# Shear of the Wigner function: a photoelectron packet in a static extraction field

## Model and conventions

A photoelectron released into an extraction field is accelerated, and its wave packet changes length on the way. Both effects follow from one statement about the Wigner function. We derive it twice, from the equation of motion of the density matrix and from the path integral, and then apply it to a model extraction gap.

The electron is a nonrelativistic particle of mass $m$ and charge $-e$ moving along $x$. A static, uniform field of magnitude $\mathcal E$ points toward $-x$, so the force $F=e\mathcal E$ points toward $+x$. The Hamiltonian is

$$\hat H=\frac{\hat p^2}{2m}+V(\hat x),\qquad V(x)=-Fx .$$

The model takes this Hamiltonian to hold on the whole line. It contains no cathode surface, no other electrons and no environment, and the state at $t=0$ is given. Setting $F=0$ gives free motion. Integrals without limits run over the whole real line.

The state is a density operator $\hat\rho$ of unit trace, with position matrix elements $\rho(a,b,t)=\langle a|\hat\rho(t)|b\rangle$. For a pure state, $\rho=\psi(a,t)\psi^*(b,t)$; a mixed state is a weighted average of such products. Introduce the midpoint $x=(a+b)/2$ and the separation $y=a-b$, and write

$$R(x,y,t)=\rho\left(x+\tfrac y2,\;x-\tfrac y2,\;t\right).$$

At $y=0$ this is the probability density. At $y\neq0$ it measures the coherence between two points a distance $y$ apart. The Wigner function is its Fourier transform in the separation:

$$W(x,p,t)=\frac{1}{2\pi\hbar}\int dy\,e^{-ipy/\hbar}R(x,y,t),\qquad R(x,y,t)=\int dp\,e^{ipy/\hbar}\,W(x,p,t).\tag{1}$$

Because $\hat\rho$ is Hermitian, $R(x,-y,t)=R^*(x,y,t)$, and $W$ is real.

Setting $y=0$ in (1) shows that $\int W\,dp$ is the position density. Multiplying $W$ by $p$ corresponds to applying $-i\hbar\,\partial_y$ to $R$, which gives the matrix elements of $(\hat p\hat\rho+\hat\rho\hat p)/2$. Taking traces, we find that the averages of $x$, $x^2$, $p$, $p^2$ and $xp$ with weight $W$ equal the expectation values of $\hat x$, $\hat x^2$, $\hat p$, $\hat p^2$ and $(\hat x\hat p+\hat p\hat x)/2$. We denote the means by $\bar x$ and $\bar p$, the variances by $\sigma_x^2$ and $\sigma_p^2$, and the covariance by

$$C_{xp}=\tfrac12\langle\hat x\hat p+\hat p\hat x\rangle-\bar x\,\bar p .$$

A positive $C_{xp}$ means that the faster parts of the packet are, on average, in front.

## The result

With $W_0(x,p)=W(x,p,0)$, the Wigner function at time $t$ is

$$\boxed{W(x,p,t)=W_0\!\left(x-\frac{pt}{m}+\frac{Ft^2}{2m},\;p-Ft\right).}\tag{2}$$

For a state with finite second moments, it follows that

$$\sigma_x^2(t)=\sigma_x^2(0)+\frac{2t}{m}\,C_{xp}(0)+\frac{t^2}{m^2}\,\sigma_p^2(0).\tag{3}$$

For a minimum-uncertainty packet of initial width $\sigma_0$, this becomes

$$\sigma_x^2(t)=\sigma_0^2+\left(\frac{\hbar t}{2m\sigma_0}\right)^2.\tag{4}$$

Routes A and B each establish (2). Equations (3) and (4) are then drawn from it.

## Route A: the transport equation and its characteristics

### Step 1. Write the equation of motion in position space

The density operator obeys the von Neumann equation $i\hbar\,\partial_t\hat\rho=[\hat H,\hat\rho]$. Its matrix elements are

$$i\hbar\,\partial_t\rho=-\frac{\hbar^2}{2m}\left(\partial_a^2-\partial_b^2\right)\rho+\left[V(a)-V(b)\right]\rho .$$

The chain rule gives $\partial_a=\tfrac12\partial_x+\partial_y$ and $\partial_b=\tfrac12\partial_x-\partial_y$, so that $\partial_a^2-\partial_b^2=2\,\partial_x\partial_y$. For the linear potential, $V(a)-V(b)=-Fy$. Hence

$$i\hbar\,\partial_tR=-\frac{\hbar^2}{m}\,\partial_x\partial_yR-Fy\,R .\tag{5}$$

### Step 2. Transform the separation into momentum

Apply the Fourier transform (1) to each term of (5). We take $R$ to be smooth and to decay, together with its derivatives, fast enough at large $|y|$ that boundary terms vanish and derivatives can be taken under the integral.

One integration by parts turns $\partial_y$ into the factor $ip/\hbar$. The identity $y\,e^{-ipy/\hbar}=i\hbar\,\partial_p e^{-ipy/\hbar}$ turns the factor $y$ into $i\hbar\,\partial_p$. The transformed equation is

$$i\hbar\,\partial_tW=-\frac{i\hbar p}{m}\,\partial_xW-i\hbar F\,\partial_pW .$$

Every term carries one factor $i\hbar$. Dividing it out leaves

$$\partial_tW+\frac pm\,\partial_xW+F\,\partial_pW=0 .\tag{6}$$

This is the classical Liouville equation for a constant force. Planck's constant has cancelled without any expansion in $\hbar$. It still enters through the initial state, since $W_0$ must come from a density operator.

### Step 3. Integrate along characteristics

Consider a curve $X(s),P(s)$ in phase space with $\dot X=P/m$ and $\dot P=F$, where the dot denotes $d/ds$. By the chain rule and (6),

$$\frac{d}{ds}W\big(X(s),P(s),s\big)=\partial_tW+\frac Pm\,\partial_xW+F\,\partial_pW=0 .$$

So $W$ is constant along the curve. The curve that starts at $(x_0,p_0)$ arrives at time $t$ at

$$x=x_0+\frac{p_0t}{m}+\frac{Ft^2}{2m},\qquad p=p_0+Ft ,\tag{7}$$

and therefore $W(x,p,t)=W_0(x_0,p_0)$.

### Step 4. Solve for the starting point

The second relation in (7) gives $p_0=p-Ft$. Inserting it in the first gives

$$x_0=x-\frac{(p-Ft)\,t}{m}-\frac{Ft^2}{2m}=x-\frac{pt}{m}+\frac{Ft^2}{2m}.$$

The term $Ft^2/2m$ ends up with a plus sign because $p$ is the final momentum: going back by $pt/m$ overshoots the starting point, and this term corrects for it. One characteristic passes through each point $(x,p)$ at time $t$, so the solution is determined everywhere and is unique. This proves (2).

## Route B: the path-integral propagator

This route uses no differential equation for $W$. It propagates amplitudes over the whole interval $t>0$ and forms the Wigner function at the end.

### Step 1. Split the path into a classical part and a fluctuation

The propagator $K(x,t;x')=\langle x|e^{-i\hat Ht/\hbar}|x'\rangle$ is the sum over paths $q(s)$ from $q(0)=x'$ to $q(t)=x$:

$$K(x,t;x')=\int\mathcal Dq\;e^{iS[q]/\hbar},\qquad S[q]=\int_0^t\left(\frac m2\dot q^2+Fq\right)ds .$$

The path that satisfies $m\ddot q=F$ with these end points is

$$q_c(s)=x'+\frac{(x-x')\,s}{t}+\frac{F}{2m}\,s\,(s-t).$$

Write a general path as $q=q_c+\eta$, with $\eta(0)=\eta(t)=0$. Then

$$S[q]=S[q_c]+\int_0^t\left(m\dot q_c\dot\eta+F\eta\right)ds+\int_0^t\frac m2\dot\eta^2\,ds .$$

Integration by parts turns the middle integral into $\int_0^t(F-m\ddot q_c)\,\eta\,ds$, which is zero. The last integral contains neither the end points nor the force. The sum over $\eta$ therefore gives a factor $A(t)$ that is independent of $x$, $x'$ and $F$:

$$K(x,t;x')=A(t)\,e^{iS_c(x,x')/\hbar},\qquad S_c(x,x')=S[q_c].$$

### Step 2. Evaluate the classical action

The velocity is $\dot q_c=(x-x')/t+(F/m)(s-t/2)$. Its second term integrates to zero over the interval, so the cross term in $\dot q_c^2$ drops out. The two parts of the action are

$$\int_0^t\frac m2\dot q_c^2\,ds=\frac{m(x-x')^2}{2t}+\frac{F^2t^3}{24m},\qquad\int_0^tFq_c\,ds=\frac{Ft\,(x+x')}{2}-\frac{F^2t^3}{12m}.$$

Their sum is

$$S_c(x,x')=\frac{m(x-x')^2}{2t}+\frac{Ft\,(x+x')}{2}-\frac{F^2t^3}{24m}.\tag{8}$$

### Step 3. Fix the prefactor by unitarity

Conservation of probability requires $\int dx\,K(x,t;x')K^*(x,t;x'')=\delta(x'-x'')$. From (8),

$$S_c(x,x')-S_c(x,x'')=(x'-x'')\left[-\frac{mx}{t}+\frac{m(x'+x'')}{2t}+\frac{Ft}{2}\right].$$

We use the Fourier representation $\int du\,e^{iuv/\hbar}=2\pi\hbar\,\delta(v)$. The integral over $x$ gives $(2\pi\hbar t/m)\,\delta(x'-x'')$, and the remaining phase vanishes at $x'=x''$. Thus

$$|A(t)|^2=\frac{m}{2\pi\hbar t}.$$

The phase of $A$ is not needed, because it cancels in the next step.

### Step 4. Propagate the density matrix

Unitary evolution acts on the density matrix with one propagator for each argument:

$$\rho(a,b,t)=\iint da'\,db'\;K(a,t;a')\,\rho(a',b',0)\,K^*(b,t;b').$$

Put $a,b=x\pm y/2$ and $a',b'=x'\pm y'/2$. The change from $(a',b')$ to $(x',y')$ has a Jacobian of unit magnitude. In the difference of the two actions the term in $F^2$ cancels, leaving

$$S_c(a,a')-S_c(b,b')=\frac mt\,(x-x')(y-y')+\frac{Ft}{2}\,(y+y').\tag{9}$$

This expression is linear in each of the separations $y$ and $y'$.

### Step 5. Pass to phase space at both ends

Express the initial density matrix through $W_0(x',p')$ with the second formula in (1), and transform the final one with the first. The result has the form

$$W(x,p,t)=\iint dx'\,dp'\;G(x,p,t;x',p')\,W_0(x',p').$$

Let $\Pi=m(x-x')/t$, the time-averaged momentum of the classical path from $x'$ to $x$. Collecting the coefficients of $y$ and $y'$ with the help of (9) gives

$$G=\frac{1}{2\pi\hbar}\,\frac{m}{2\pi\hbar t}\iint dy\,dy'\,\exp\left\{\frac i\hbar\left[y\left(\Pi+\frac{Ft}{2}-p\right)+y'\left(p'-\Pi+\frac{Ft}{2}\right)\right]\right\}.$$

Each integral gives $2\pi\hbar$ times a delta function:

$$G=\frac mt\;\delta\!\left(\Pi+\frac{Ft}{2}-p\right)\delta\!\left(p'-\Pi+\frac{Ft}{2}\right).$$

The first delta function sets $\Pi=p-Ft/2$, that is, $x'=x-pt/m+Ft^2/2m$. Rewriting it as a delta function of $x'$ supplies a factor $t/m$, which cancels the prefactor. The second then sets $p'=p-Ft$. Therefore

$$G=\delta\!\left(x'-x+\frac{pt}{m}-\frac{Ft^2}{2m}\right)\delta\big(p'-p+Ft\big).$$

Integrating over $x'$ and $p'$ gives (2) again.

## From the shear to the packet width

### Geometry and moments

Equation (2) says that the value of $W$ at $(x_0,p_0)$ is carried to the point (7). This map consists of two operations. The first is a **shear**: each line of constant momentum slides along $x$ by $p_0t/m$. The second is a **translation** of the whole plane by $Ft^2/2m$ in position and $Ft$ in momentum. The force appears in the translation and is absent from the shear.

The map has unit Jacobian. An average over $W$ at time $t$ is therefore the average over $W_0$ of the same quantity with (7) inserted. For the means,

$$\bar x(t)=\bar x(0)+\frac{\bar p(0)\,t}{m}+\frac{Ft^2}{2m},\qquad\bar p(t)=\bar p(0)+Ft .$$

Subtracting these from (7) removes the force. The deviations from the means obey

$$\Delta x=\Delta x_0+\frac tm\,\Delta p_0,\qquad\Delta p=\Delta p_0 .$$

Squaring the first relation and averaging gives (3). Averaging $\Delta p^2$ and $\Delta x\,\Delta p$ gives

$$\sigma_p^2(t)=\sigma_p^2(0),\qquad C_{xp}(t)=C_{xp}(0)+\frac tm\,\sigma_p^2(0).\tag{10}$$

At a given time, the packet thus has the same width with the field as without it. Combining (3) and (10) shows that the terms in $t$ cancel from

$$\Gamma=\sigma_x^2\sigma_p^2-C_{xp}^2 ,$$

so $\Gamma$ is a constant of the motion. The purity, which by Parseval's theorem is $\operatorname{Tr}\hat\rho^2=2\pi\hbar\iint W^2\,dx\,dp$, is also constant, because the map preserves area. A pure packet stays pure as it spreads.

If $C_{xp}(0)<0$, the faster parts start behind and the packet first contracts. Minimizing (3) gives a waist $\sqrt\Gamma/\sigma_p$ at the time $t_*=-mC_{xp}(0)/\sigma_p^2$.

### The minimum-uncertainty packet

The Robertson–Schrödinger inequality states that $\Gamma\ge\hbar^2/4$ for a state with finite second moments. A packet with $\sigma_x\sigma_p=\hbar/2$ must therefore have $C_{xp}=0$. Centered at the origin with mean momentum $\bar p_0$, its wave function is

$$\psi_0(x)=(2\pi\sigma_0^2)^{-1/4}\exp\left(-\frac{x^2}{4\sigma_0^2}+\frac{i\bar p_0x}{\hbar}\right).$$

The Gaussian integral in (1) gives

$$W_0(x,p)=\frac{1}{\pi\hbar}\exp\left[-\frac{x^2}{2\sigma_0^2}-\frac{2\sigma_0^2\,(p-\bar p_0)^2}{\hbar^2}\right].$$

We read off $\sigma_x(0)=\sigma_0$, $\sigma_p=\hbar/2\sigma_0$ and $C_{xp}(0)=0$. Inserting these in (3) gives (4). In terms of the spreading time $\tau=2m\sigma_0^2/\hbar$, the width is $\sigma_0\sqrt{1+t^2/\tau^2}$.

A Gaussian remains Gaussian under (2), since the new arguments are linear in $x$ and $p$. Any normalized Gaussian Wigner function can be written as

$$W=\frac{1}{2\pi\sqrt\Gamma}\exp\left[-\frac{\Delta x^2}{2\sigma_x^2}-\frac{\sigma_x^2}{2\Gamma}\left(\Delta p-\frac{C_{xp}}{\sigma_x^2}\,\Delta x\right)^2\right].\tag{11}$$

Integrating its square gives the purity $\hbar/(2\sqrt\Gamma)$. At fixed position, (11) has the momentum width $\sqrt\Gamma/\sigma_x$. As the packet lengthens, this local width shrinks while the total $\sigma_p$ stays fixed: the shear sorts the momenta by position.

## Worked example: a model extraction gap

Take a field of 1000 V/mm and an observation plane at a distance $d$ of 0.1 mm from the initial center of the packet. We assume an initial width $\sigma_0$ of 5 nm and a forward mean momentum with $\bar p_0^2/2m$ equal to 0.2 eV. These are parameters of a model, and the results below describe that model.

The center gains an energy $Fd$ of 100 eV on its way to the plane. Solving $\bar x(T)=d$ gives the flight time

$$T=\frac{\sqrt{\bar p_0^2+2mFd}-\bar p_0}{F},$$

which is 32.2 ps. The spreading time $\tau$ is 0.432 ps.

Compare three Gaussian packets with the same initial width and the same means:

- **Packet 1** is the minimum-uncertainty packet. Its velocity spread $\sigma_p/m$ is 11.6 km/s.
- **Packet 2** is a mixture of such packets with Gaussian-distributed mean momenta. Its total $\sigma_p$ is assumed to be 3 times that of packet 1, and $C_{xp}(0)=0$.
- **Packet 3** has the same $\sigma_p$ as packet 2 and an assumed initial correlation coefficient $C_{xp}/(\sigma_x\sigma_p)$ of −0.8. It satisfies $\Gamma>\hbar^2/4$.

Equation (3) gives the following widths.

| Quantity | Packet 1 | Packet 2 | Packet 3 |
|---|---|---|---|
| $\sigma_x$ at 0.1 ps (nm) | 5.13 | 6.09 | 3.05 |
| $\sigma_x$ at 1 ps (nm) | 12.6 | 35.1 | 30.9 |
| $\sigma_x$ at $T$ (µm) | 0.3733 | 1.120 | 1.116 |
| Purity | 1 | 0.333 | 0.556 |

Packet 3 contracts to a waist of 3 nm at 0.115 ps and then expands. At the plane its width differs from that of packet 2 by less than one percent, because the term in $t^2$, which they share, dominates (3).

The plot below follows the width (3) of the three packets in time on logarithmic axes, starting from the common $\sigma_0$ of 5 nm; the field sets the flight time $T$ but does not change the curves. Packet 3 is the narrowest near its waist at $t_*$, then grows past packet 1 and approaches packet 2. At late times each width tends to $\sigma_p t/m$, so packets 2 and 3 arrive about 3 times as wide as packet 1.

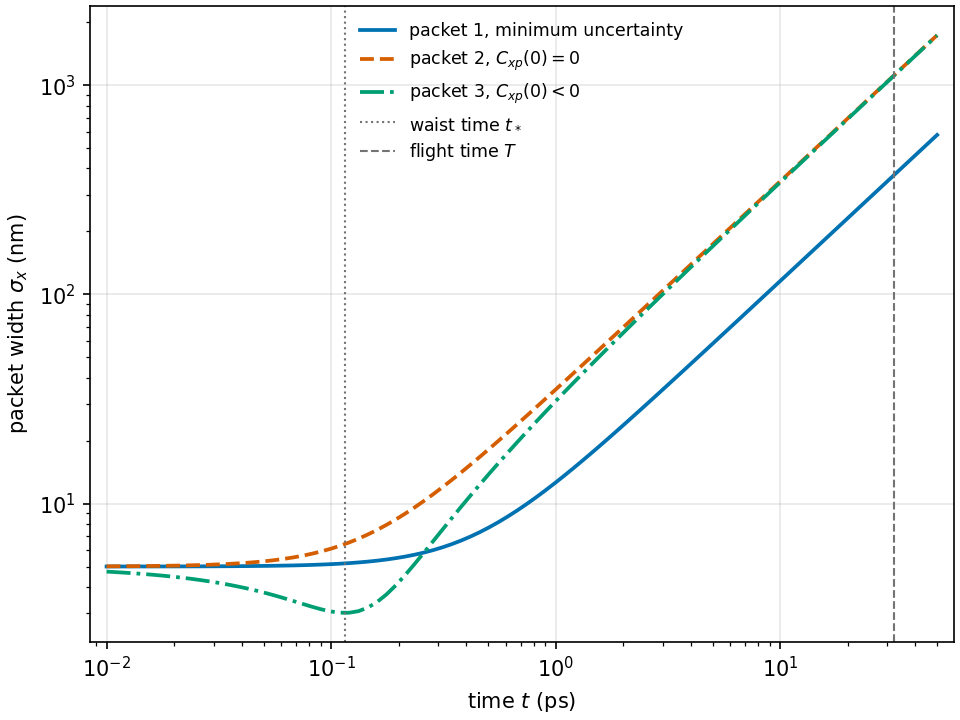

The field affects the width at the plane through the flight time. Multiplying the field by 4 at fixed $d$ shortens $T$ to 16.5 ps and reduces the width of packet 1 at the plane from 373 nm to 191 nm.

A shorter initial packet need not arrive shorter. At fixed $T$, the two terms of (4) have a constant product, so their sum is smallest when they are equal. This occurs at $\sigma_0=\sqrt{\hbar T/2m}$ and gives the final width $\sqrt{\hbar T/m}$. For the original field, the best minimum-uncertainty packet starts at 43.2 nm and arrives at 61.1 nm.

## What each route assumes

### Premises common to both

Both routes treat one nonrelativistic particle on an unbounded line, evolving unitarily under a force that is the same at all positions and times. Neither requires the state to be pure or Gaussian, or $W$ to be positive. Equation (3) adds the premise of finite second moments, and (4) adds $\sigma_x\sigma_p=\hbar/2$ at $t=0$.

### Premises of route A

Route A starts from the von Neumann equation and is local in time. It needs the smoothness and decay stated in its second step. It needs no propagator or normalization constant, and it holds for either sign of $t$.

The form of the potential enters the derivation through $V(a)-V(b)=-Fy$. To see what this premise does, add a term $\lambda x^3$ to $V$. The potential difference gains $3\lambda x^2y+\lambda y^3/4$, and the same transformation gives

$$\partial_tW+\frac pm\,\partial_xW+\left(F-3\lambda x^2\right)\partial_pW=-\frac{\hbar^2\lambda}{4}\,\partial_p^3W .$$

Wherever the right side is nonzero, $W$ changes along the classical trajectories, and the third step fails.

The constancy of $F$ in time is first used in integrating the characteristics. An added uniform force $f(s)$ shifts every trajectory by the same distance, $\xi=m^{-1}\int_0^t(t-s)f(s)\,ds$, so (3) still holds for each given $f$. Now let $f$ vary randomly from one electron to the next, independently of the initial state, with zero mean and correlation $\langle f(s)f(s')\rangle=2D\,\delta(s-s')$, where $D$ sets the noise strength. The position variance of the ensemble then exceeds (3) by

$$\langle\xi^2\rangle=\frac{2D}{m^2}\int_0^t(t-s)^2\,ds=\frac{2Dt^3}{3m^2}.$$

Applying (3) to an ensemble thus rests on the premise that each member feels the same force.

### Premises of route B

Route B starts from the path-integral representation of the propagator, with a measure that is unchanged by the shift $q=q_c+\eta$. It takes $t>0$, and its Fourier integrals are read as distributions. It does not differentiate the initial state. Unitarity enters twice: it fixes $|A|^2$, and it lets the density matrix evolve with the product $KK^*$.

The linear potential also enters twice. It makes the fluctuation action independent of the end points, so that $A$ depends on time alone. It also makes $S_c$ quadratic in the end points, so that the action difference (9) is linear in the separations and the integrals over them give delta functions. With an added $\lambda x^3$, the fluctuation action would contain $-3\lambda\int_0^tq_c\,\eta^2\,ds$, which depends on the end points through $q_c$, and the argument of the first step would fail.

| | Route A | Route B |
|---|---|---|
| Starting law | von Neumann equation | Sum over paths |
| Classical path fixed by | Initial position and momentum | Initial and final position |
| Mathematical premise | Smooth, decaying $R$ | Shift-invariant measure, distributions |
| Quantity linear in the separation | Potential difference | Action difference |
| Outcome | $W$ constant along (7) | $G$ concentrated on (7) |